# The bond-length exponent that holds two alloy levels together

A tight-binding model of an alloy needs a rule for how the hopping between neighbouring atoms weakens as bonds lengthen. A common choice is a power law, $d^{-m}$, with $d$ the bond length. How large must $m$ be before it changes which conduction level gains on the other?

The test case is a germanium-like model crystal in which every atom is an average of host and solute. As the solute fraction $x$ goes from 0 to 1, the atomic s level rises by 0.8 eV and the bonds stretch from 2.4 to 2.8 Å. The figure follows the conduction level at the zone centre, Γ, relative to the one at the zone-boundary point L.

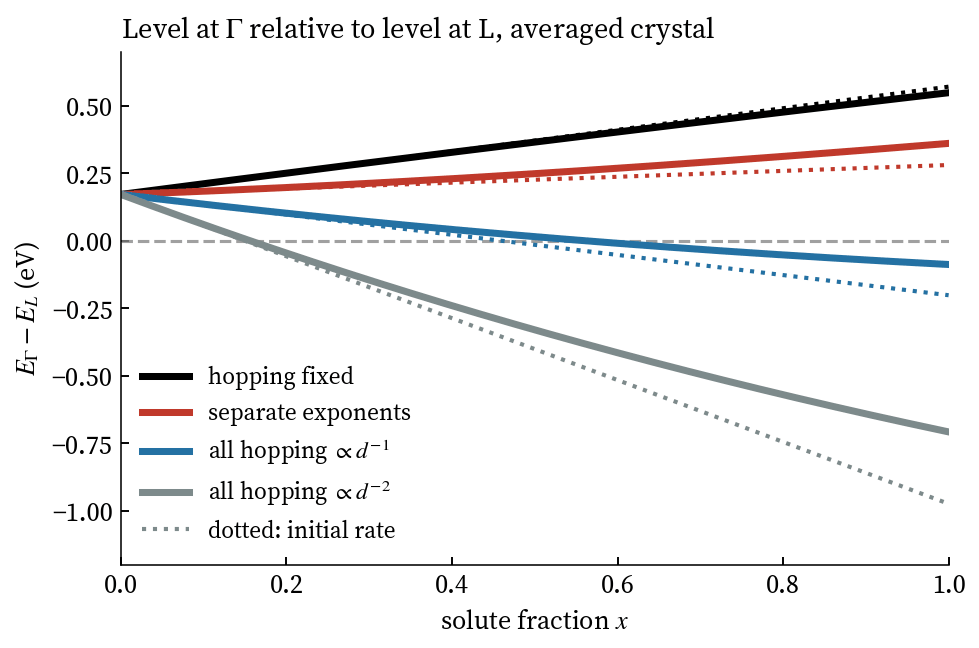

The dotted lines continue the initial slopes to $x=1$, so each slope can be read over the full width of the plot. Three readings are enough, each good to about 0.02 eV:

- common start at $x=0$: 0.17 eV
- black dotted end (fixed hopping, $m=0$): 0.57 eV
- grey dotted end ($m=2$): −0.97 eV

With fixed hopping, the slope is $0.57-0.17=0.40$ eV per unit $x$. This is the effect of the s level alone. For small $x$, a power law changes every hopping integral by a fraction proportional to $m$, so the slope falls linearly with $m$, by $(0.57+0.97)/2=0.77$ eV for each unit of exponent. The blue dotted line, $m=1$, checks this: compare its right-hand end with the midpoint between the black and grey ends.

The initial slope vanishes at

$$m^*=\frac{0.40}{0.77}\approx0.52 .$$

If all three readings err in the least favourable directions, $m^*$ ranges from 0.47 to 0.57. Below this value Γ initially rises relative to L; above it, Γ falls. The threshold also depends on the other setting: doubling the s-level shift would double $m^*$.

Now follow the red dotted line. Its exponents are 1.3 for s–s and p–p hopping and 1.4 for s–p, all far above $m^*$, yet its slope has the sign expected below the threshold. The cause is the remaining integral, which couples p to a higher, excited orbital. Its exponent is −0.9, so this coupling grows as the bonds stretch and pushes the L level down. Γ contains no p or excited orbital and doesn't feel it. One integral, absent from one of the two states, decides the sign.

The value 0.52 belongs to this model's round parameters and to its averaged atoms; it isn't a prediction for germanium–tin, where distinct atoms can change even the initial slopes. What carries over is the procedure: run two common exponents, interpolate the initial slope to zero, then vary the integrals separately before trusting the sign.